# Threshold voltage of a delta-doped HEMT

In a high-electron-mobility transistor (HEMT) the donors sit in a wide-gap barrier and the conducting electrons in an adjacent narrow-gap channel. A metal gate on top of the barrier controls the electron density. The transistor is called delta-doped when its donors are confined to a single plane, and its threshold voltage is the gate voltage at which the channel begins to fill.

## Model and conventions

The layers are uniform in their plane, and $x$ is the depth below the gate metal. The barrier occupies $0<x<d$, the channel $d<x<d+L$, and a buffer of the barrier material $x>d+L$. The doping plane, with $N_\delta$ donors per unit area, lies at $x=d_\delta$. The part of the barrier between this plane and the channel is the spacer, of thickness $s=d-d_\delta>0$.

The elementary charge is $q>0$, and energies are electron energies. Permittivities are absolute and in SI units: $\tilde\varepsilon(x)$ equals $\varepsilon$ in barrier and buffer and $\varepsilon_c$ in the channel. The premises are as follows.

1. The conduction-band edge $E_c$ steps down by $\Delta E_c$ on entering the channel from either side. At the gate it lies $q\phi_B$ above the Fermi level of the metal. Neither quantity depends on bias or on layer thickness.
2. All donors are ionized. Apart from them and the channel electrons, of sheet density $n_s$, the semiconductor holds no charge, and the electric field vanishes deep in the buffer.
3. The channel is in equilibrium with a grounded source and drain, whose Fermi level is the zero of energy. No gate current flows, and the Fermi level of the gate is $-qV_G$.
4. The electrons have one parabolic band with spin degeneracy 2 and the same effective mass $m$ in all layers. They move in the band steps and the mean electrostatic potential (Hartree approximation). One subband, the lowest, is counted.
5. The subband is calculated as if the spacer extended indefinitely towards the gate, and terms proportional to the probability of finding an electron at $x<d_\delta$ are dropped.

## Problem 1. The band edge

The electrons have the density $n_s|\psi(x)|^2$, where $\psi$ is the normalized envelope function of the subband. Find $E_c(x)$ and the charge on the gate. Describe the band edge when the channel is empty.

**Solution.** Write $E_c=U$ in barrier and buffer and $E_c=U-\Delta E_c$ in the channel. The continuous function $U(x)$ is $-q$ times the electrostatic potential, plus a constant. Poisson's equation then reads

$$\frac{d}{dx}\left(\tilde\varepsilon\,\frac{dU}{dx}\right)=q^2\left[N_\delta\,\delta(x-d_\delta)-n_s|\psi|^2\right].$$

Introduce the fraction of the electrons that lie deeper than $x$,

$$G(x)=\int_x^\infty|\psi(x')|^2\,dx' .$$

By premise 5, $G=1$ for $x\le d_\delta$. Integrate Poisson's equation from $x$ to infinity, where the field vanishes. With $\Theta$ the unit step function,

$$\tilde\varepsilon\,\frac{dU}{dx}=q^2\left[n_sG(x)-N_\delta\,\Theta(d_\delta-x)\right]. \tag{1}$$

Premises 1 and 3 give $U(0)=q\phi_B-qV_G$. A second integration, now starting at the gate, yields

$$U(x)=q\phi_B-qV_G-\frac{q^2N_\delta}{\varepsilon}\min(x,d_\delta)+q^2n_s\int_0^x\frac{G(x')}{\tilde\varepsilon(x')}\,dx' . \tag{2}$$

The electric field along $x$ is $q^{-1}dU/dx$. Gauss's law at the metal surface and Eq. (1) give the gate charge per unit area as $q(n_s-N_\delta)$, so that gate, donors and electrons together are neutral.

For $n_s=0$ the gate carries $-qN_\delta$, and the field is confined between the gate and the doping plane. The band edge falls linearly over $0<x<d_\delta$. Below the plane $U$ has the constant value

$$U_0=q\phi_B-qV_G-\frac{q^2N_\delta d_\delta}{\varepsilon}. \tag{3}$$

The empty channel is therefore a square well of depth $\Delta E_c$, which the gate voltage moves up or down as a whole.

## Problem 2. The lowest subband of the empty channel

Find the energy $E_0$ of the lowest subband above the band edge of the empty channel, the normalized envelope function, and the probability $p$ of finding the electron in one of the two adjoining layers. How does $E_0$ change with $L$?

**Solution.** Put $a=L/2$ and measure $y=x-d-a$ from the centre of the well. The ground state is even and has no node:

$$\psi=\begin{cases}A\cos ky, & |y|\le a,\\ A\cos(ka)\,e^{-\kappa(|y|-a)}, & |y|>a,\end{cases}$$

with $k=\sqrt{2mE_0}/\hbar$ and $\kappa=\sqrt{2m(\Delta E_c-E_0)}/\hbar$. Since the mass is the same on both sides, $d\psi/dy$ is continuous at $y=a$, which requires $k\tan ka=\kappa$. Define

$$u=ka,\qquad u_0=\frac{a\sqrt{2m\,\Delta E_c}}{\hbar}.$$

Then $u^2+(\kappa a)^2=u_0^2$ and $\kappa a=u\tan u$, and these combine to

$$u=u_0\cos u,\qquad E_0=\Delta E_c\cos^2u . \tag{4}$$

On $0<u<\pi/2$ the left side of the first equation rises from zero and the right side falls to zero. There is thus one root in this interval for every $u_0>0$, and $0<E_0<\Delta E_c$.

The normalization integral is

$$A^2\left[a+\frac{\sin u\cos u}{k}+\frac{\cos^2u}{\kappa}\right]=1 .$$

The matching condition turns the middle term into $\sin^2u/\kappa$. Hence

$$A^2=\frac{1}{a+1/\kappa},\qquad p=\frac{A^2\cos^2u}{2\kappa}. \tag{5}$$

At a distance $t$ outside either wall, $|\psi|^2=2\kappa p\,e^{-2\kappa t}$.

For the dependence on width, differentiate $u=u_0\cos u$, noting that $u_0\propto a$ and $u_0\sin u=\kappa a$. This gives $du/da=k/(1+\kappa a)$. With $dE_0/du=-2E_0\tan u$ and $a=L/2$,

$$\frac{dE_0}{dL}=-\frac{E_0}{a+1/\kappa}. \tag{6}$$

A wider channel has a lower subband. The level $E_0$ is fixed by $m$, $\Delta E_c$ and $L$.

## Problem 3. The threshold voltage

Define the threshold voltage $V_T$ as the largest gate voltage at which the channel is empty at zero temperature.

(a) Find $V_T$ and its dependence on $d_\delta$ and $d$.

(b) Premise 5 ignores the rise of the band edge between the doping plane and the gate. Restore this ramp, continuing it to $x\to-\infty$ in place of the metal, and bound the resulting change of $V_T$.

**Solution.** (a) Let $\mathcal E$ be the energy of the subband bottom relative to the Fermi level of the channel. With spin, the number of states per unit area with in-plane wave number below $K$ is $2\pi K^2/(2\pi)^2$. Their kinetic energy extends to $\hbar^2K^2/2m$, so the density of states per unit area is the constant

$$D=\frac{m}{\pi\hbar^2}.$$

At zero temperature $n_s=-D\mathcal E$ if $\mathcal E<0$, and $n_s=0$ otherwise. In the empty channel the band edge lies at $U_0-\Delta E_c$, and the subband lies $E_0$ above it. From Eq. (3),

$$\mathcal E=q\phi_B-qV_G-\frac{q^2N_\delta d_\delta}{\varepsilon}-\Delta E_c+E_0 .$$

The empty channel is a self-consistent solution as long as $\mathcal E\ge0$. Setting $\mathcal E=0$ gives

$$\boxed{V_T=\phi_B-\frac{\Delta E_c}{q}+\frac{E_0}{q}-\frac{qN_\delta d_\delta}{\varepsilon}} \tag{7}$$

Here $E_0$ is the level of the empty well, Eq. (4), and $\varepsilon$ is the permittivity of the barrier. For the empty channel, $\mathcal E=q(V_T-V_G)$.

The four terms follow the electron energy from the metal to the subband: up by the Schottky barrier, down by the band offset, up by the confinement energy, and down by the voltage across a plane capacitor of charge $qN_\delta$ per unit area and plate spacing $d_\delta$. The spacer carries no field at threshold and adds no voltage, whatever its thickness. Consequently

$$\left(\frac{\partial V_T}{\partial d}\right)_{d_\delta}=0,\qquad \frac{\partial V_T}{\partial d_\delta}=-\frac{qN_\delta}{\varepsilon}. \tag{8}$$

The total barrier thickness does not enter. Thickening the spacer leaves $V_T$ unchanged. Removing barrier material from the top before the gate is deposited, a gate recess, does raise $V_T$, because it reduces $d_\delta$.

(b) By Eq. (2) the ramp adds the potential energy $W=(q^2N_\delta/\varepsilon)(d_\delta-x)$ for $x<d_\delta$ and nothing elsewhere. Since $W\ge0$, the variational principle shows that the lowest level cannot fall. With the unperturbed $\psi$ as a trial function, the same principle shows that it cannot rise by more than $\langle\psi|W|\psi\rangle$. Putting $t=d_\delta-x$,

$$\langle\psi|W|\psi\rangle=\frac{q^2N_\delta}{\varepsilon}\int_0^\infty t\;2\kappa p\,e^{-2\kappa(s+t)}\,dt .$$

The change of threshold therefore obeys

$$0\le\delta V_T\le\frac{qN_\delta}{\varepsilon}\,\frac{p\,e^{-2\kappa s}}{2\kappa}. \tag{9}$$

The dependence on the spacer that arises from the tail of the wave function is confined to this exponentially shrinking interval.

## Problem 4. Charge control above threshold

Work at zero temperature and treat the potential of the channel electrons in first-order perturbation theory.

(a) Find $n_s(V_G)$ and show where $d$ enters.

(b) Find the density $n_1$ at which the band edge at the doping plane reaches the Fermi level.

**Solution.** (a) The perturbation is the last term of Eq. (2). It is already proportional to $n_s$, so to first order $G$ may be calculated from the $\psi$ of Problem 2. Use $|\psi|^2=-dG/dx$ and integrate by parts. The boundary terms vanish, because the inner integral is zero at the gate and $G$ decays exponentially in the buffer:

$$q^2n_s\int_0^\infty|\psi(x)|^2\int_0^x\frac{G(x')}{\tilde\varepsilon(x')}\,dx'\,dx=q^2n_s\int_0^\infty\frac{G^2}{\tilde\varepsilon}\,dx\equiv\frac{q^2n_s}{\varepsilon}\,(d+d_c).$$

The last equality defines a length $d_c$. To evaluate it, split the integral into three parts. In the barrier, at a distance $t$ from the channel, $G=1-pe^{-2\kappa t}$, and the integral of $G^2$ is $d-p/\kappa+p^2/4\kappa$. In the buffer $G=pe^{-2\kappa t}$, which contributes $p^2/4\kappa$. In the channel

$$G=\frac12-A^2\left(\frac y2+\frac{\sin2ky}{4k}\right).$$

Adding the parts with their permittivities,

$$d_c=\frac{\varepsilon}{\varepsilon_c}\int_{-a}^{a}G^2\,dy-\frac p\kappa\left(1-\frac p2\right). \tag{10}$$

This length does not depend on $d$ or $d_\delta$. For infinitely high walls, $p\to0$ and $G=1-\xi+\sin(2\pi\xi)/2\pi$ with $\xi=(x-d)/L$, so that

$$d_c\to\frac{\varepsilon}{\varepsilon_c}\,L\left(\frac13+\frac{5}{8\pi^2}\right).$$

The subband bottom of the occupied channel is now

$$\mathcal E=q(V_T-V_G)+\frac{q^2n_s}{\varepsilon}\,(d+d_c). \tag{11}$$

Insert $\mathcal E=-n_s/D$ and solve for the density. For $V_G\ge V_T$,

$$qn_s=C\,(V_G-V_T),\qquad C=\frac{\varepsilon}{d+d_c+d_Q},\qquad d_Q=\frac{\varepsilon}{q^2D}. \tag{12}$$

The capacitance per unit area $C$ is a series combination of three elements: the barrier, the finite extent of the electron layer, and the quantum capacitance $q^2D$, which accounts for the rise of the Fermi level above the subband bottom. The total thickness $d$ sets the slope of the line $n_s(V_G)$, while $d_\delta$ sets its intercept.

(b) For $0<n_s<N_\delta$, Eq. (1) shows that the band edge falls from the gate to the doping plane and rises from there to the channel. The plane is thus the lowest point of the barrier. Equations (2) and (7) give

$$E_c(d_\delta)=\Delta E_c-E_0-q(V_G-V_T)+\frac{q^2n_sd_\delta}{\varepsilon}.$$

Eliminating $V_G-V_T$ with Eq. (12),

$$E_c(d_\delta)=\Delta E_c-E_0-\frac{q^2n_s}{\varepsilon}\,(s+d_c+d_Q). \tag{13}$$

This vanishes at

$$n_1=\frac{\varepsilon\,(\Delta E_c-E_0)}{q^2\,(s+d_c+d_Q)}. \tag{14}$$

If $n_s$ is below both $n_1$ and $N_\delta$, the band edge lies above the Fermi level throughout the barrier. A thicker spacer leaves the threshold in place but lowers both $C$ and $n_1$.

## Problem 5. The threshold at finite temperature

Extend Eq. (12) to a temperature $T>0$, with all parameters held fixed. What meaning does $V_T$ keep? Compare it with the gate voltage $V_*$ at which the density reaches a prescribed value $n_*$.

**Solution.** Fermi–Dirac statistics with a constant density of states give

$$n_s=D\int_0^\infty\frac{dE}{1+e^{(E+\mathcal E)/k_BT}}=Dk_BT\,\ln\left(1+e^{-\mathcal E/k_BT}\right).$$

With $\nu=n_s/(Dk_BT)$, the inverse relation is

$$-\mathcal E=k_BT\ln(e^\nu-1)=\frac{n_s}{D}+k_BT\ln(1-e^{-\nu}).$$

Equation (11) was obtained without reference to the occupation law and still holds. Combining the two,

$$V_G=V_T+\frac{qn_s}{C}+\frac{k_BT}{q}\ln\left(1-e^{-\nu}\right). \tag{15}$$

The right side increases monotonically from $-\infty$ to $+\infty$ as $n_s$ grows from zero. Each gate voltage therefore corresponds to one positive density, and the sharp onset is rounded.

For $\nu\gg1$ the logarithm tends to zero as $-e^{-\nu}$, and Eq. (15) approaches the straight line of Eq. (12). Thus $V_T$ is the intercept of the high-density asymptote of Eq. (15) with the axis $n_s=0$. In the opposite limit, $\nu\ll1$ and $qn_s/C\ll k_BT/q$, the logarithm dominates and

$$n_s\simeq Dk_BT\,\exp\frac{q(V_G-V_T)}{k_BT}.$$

This subthreshold density contains the same $V_T$ and is also independent of $d$.

The voltage $V_*$ follows from Eq. (15) with $n_s=n_*$. It depends on $d$ through $C$:

$$\left(\frac{\partial V_*}{\partial d}\right)_{d_\delta}=\frac{qn_*}{\varepsilon}.$$

A threshold defined by a fixed density thus differs from $V_T$ in depending on the spacer, which then carries the field $qn_*/\varepsilon$.

## Problem 6. Other distributions of fixed charge

Modify premise 2 in two ways and find the threshold in each case.

(a) The donors are spread over the barrier with a volume density $N_D(x)$, in a region where the tail of $\psi$ is dropped.

(b) The buffer holds a sheet of fixed negative charge $-qN_b$ per unit area, deep enough for the tail of $\psi$ to be dropped there too. The field vanishes below this sheet. Work to first order in $N_b$.

**Solution.** (a) Poisson's equation is linear, so each slice $N_D(x)\,dx$ acts as a doping plane at depth $x$. Below all the donors, $U$ is again constant in the empty structure, and $E_0$ is unchanged. Summing the last term of Eq. (7) over the slices,

$$V_T=\phi_B-\frac{\Delta E_c}{q}+\frac{E_0}{q}-\frac q\varepsilon\int_0^d x\,N_D(x)\,dx . \tag{16}$$

Equation (7) therefore holds for any such profile if $N_\delta$ is read as the total sheet density and $d_\delta$ as the depth of its centroid. A symmetric broadening of the plane leaves $V_T$ unchanged, whereas a displacement of donors towards the gate raises it. For uniform doping from the gate to a depth $d_D$, the centroid is at $d_D/2$ and the last term becomes $-qN_Dd_D^2/2\varepsilon$.

(b) Above the sheet, the right side of Eq. (1) gains the constant $q^2N_b$, so $U$ gains $q^2N_b\int_0^x dx'/\tilde\varepsilon$. The integration by parts used in Problem 4 gives the shift of the subband as $q^2N_b\int_0^\infty(G/\tilde\varepsilon)\,dx$.

The symmetry of the well implies $G(y)+G(-y)=1$. The deficit of $G$ in the spacer therefore cancels its tail in the buffer, and $G$ averages to $1/2$ over the channel. The threshold rises by

$$\Delta V_T=qN_b\left(\frac d\varepsilon+\frac{L}{2\varepsilon_c}\right). \tag{17}$$

This shift does contain the total barrier thickness, since the field of the buffer charge crosses the whole barrier on its way to the gate. The absence of $d$ from Eq. (7) rests on the field-free buffer of premise 2.

## Problem 7. An AlGaAs/InGaAs pseudomorphic HEMT

A transistor has an AlGaAs barrier and buffer and an InGaAs channel of width $L$ = 10 nm. The channel is pseudomorphic, that is, strained to the in-plane lattice constant of the surrounding layers. A plane of silicon donors with $N_\delta$ = 4 × 10¹² cm⁻² lies at $d_\delta$ = 20 nm, above a spacer of $s$ = 4 nm.

Describe it by premises 1 to 5 with the following assumed, round parameters, in which any effect of the strain is taken to be included. The results are those of this model and not of a particular alloy.

| Assumed parameter | Value |
|---|---|
| Schottky barrier $\phi_B$ | 1.0 V |
| Band offset $\Delta E_c$ | 0.3 eV |
| Effective mass $m/m_e$ | 0.06 |
| Barrier permittivity $\varepsilon/\varepsilon_0$ | 12 |
| Channel permittivity $\varepsilon_c/\varepsilon_0$ | 14 |

(a) Find $E_0$, $V_T$ and the bound of Eq. (9).

(b) Find the sheet density at $V_G=0$, at zero temperature and at 300 K.

(c) Compare the four structures obtained with $d_\delta$ = 20 or 16 nm and $s$ = 4 or 8 nm.

(d) Find the effect of an assumed buffer charge with $N_b$ = 10¹¹ cm⁻² for both spacers.

(e) With no buffer charge, find the gate recess that brings the threshold of the original structure to zero, and the depth tolerance that keeps it within ±30 mV of zero.

**Solution.** (a) The well parameter is $u_0$ = 3.44, and Eq. (4) has the root $u$ = 1.21. Hence $E_0$ = 37.2 meV. The decay length is $1/\kappa$ = 1.55 nm, and by Eq. (5) each tail holds the probability $p$ = 0.0147. The terms of Eq. (7) are:

| Term | Contribution (V) |
|---|---|
| $\phi_B$ | 1.000 |
| $-\Delta E_c/q$ | -0.300 |
| $E_0/q$ | 0.037 |
| $-qN_\delta d_\delta/\varepsilon$ | -1.206 |
| Sum, $V_T$ | -0.469 |

The threshold is negative, so the channel is occupied at zero gate voltage: the transistor is normally on. Equation (9) limits the correction from the ramp to 0.0040 mV, less than a thousandth of the confinement term $E_0/q$.

(b) Numerical integration of Eq. (10) gives $d_c$ = 3.10 nm, and Eq. (12) gives $d_Q$ = 2.65 nm. The effective thickness $d+d_c+d_Q$ is 29.7 nm, so $C$ = 0.00357 F/m². At zero temperature and $V_G=0$,

$n_s=-CV_T/q$ = 1.05 × 10¹² cm⁻².

This is below $N_\delta$, and by Eq. (13) the lowest point of the barrier lies 109 meV above the Fermi level.

At 300 K the density scale is $Dk_BT$ = 6.48 × 10¹¹ cm⁻². Solving Eq. (15) at $V_G=0$ gives $\nu$ = 1.63 and $n_s$ = 1.06 × 10¹² cm⁻², which is 1.2 percent above the zero-temperature value. At $V_G=V_T$ the same equation gives $n_s$ = 1.08 × 10¹¹ cm⁻², where the zero-temperature channel is empty.

(c) Equations (7), (12) and (14) give the following values, with $n_s$ taken at zero temperature and $V_G=0$.

| Structure | $d_\delta$ (nm) | $s$ (nm) | $d$ (nm) | $V_T$ (V) | $n_s$ (cm⁻²) | $n_1$ (cm⁻²) |
|---|---|---|---|---|---|---|
| A | 20 | 4 | 24 | −0.469 | 1.05 × 10¹² | 1.79 × 10¹² |
| B | 20 | 8 | 28 | −0.469 | 9.22 × 10¹¹ | 1.27 × 10¹² |
| C | 16 | 4 | 20 | −0.228 | 5.87 × 10¹¹ | 1.79 × 10¹² |
| D | 16 | 8 | 24 | −0.228 | 5.08 × 10¹¹ | 1.27 × 10¹² |

In all four cases $n_s<n_1<N_\delta$, so the band edge in the barrier stays above the Fermi level. Structures A and B differ in total thickness and share one threshold; B holds fewer electrons because its capacitance is smaller. Structures A and D have the same total thickness and the same capacitance, yet their thresholds differ by 241 mV because their doping planes lie at different depths.

Equation (12) extends this comparison to other gate voltages: the figure shows $n_s(V_G)$ for the four structures at zero temperature, with $N_\delta$ = 4 × 10¹² cm⁻² and $L$ = 10 nm held fixed. The depth of the doping plane sets the onset, at −0.469 V for A and B and at −0.228 V for C and D, whatever the spacer. The total thickness sets the slope, so the lines of A and D, both with $d$ = 24 nm, are parallel.

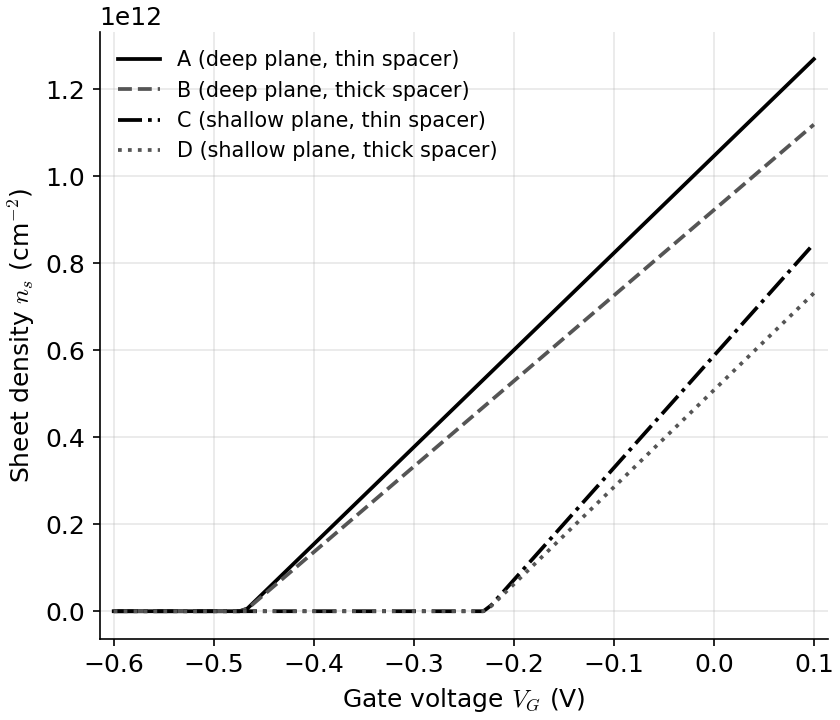

(d) By Eq. (17) the buffer charge raises the threshold of A by 42.7 mV and that of B by 48.7 mV. The two thresholds, equal for a field-free buffer, now differ by 6.0 mV.

(e) Setting $V_T=0$ in Eq. (7) gives the required depth of the doping plane,

$$d_\delta^{(0)}=\frac{\varepsilon}{qN_\delta}\left(\phi_B-\frac{\Delta E_c-E_0}{q}\right),$$

which is 12.2 nm. The gate of structure A must be recessed by 7.8 nm, and a deeper recess that stops short of the doping plane makes the transistor normally off.

By Eq. (8) the threshold rises by 60.3 mV for each nanometre of recess, so a window of ±30 mV allows a depth error of ±0.50 nm. By Eq. (6), widening the channel lowers the threshold at a rate of 5.68 mV per nanometre. Of the three thicknesses $d_\delta$, $L$ and $s$, the threshold of the model transistor is thus most sensitive to the depth of the doping plane, less sensitive to the channel width, and independent of the spacer.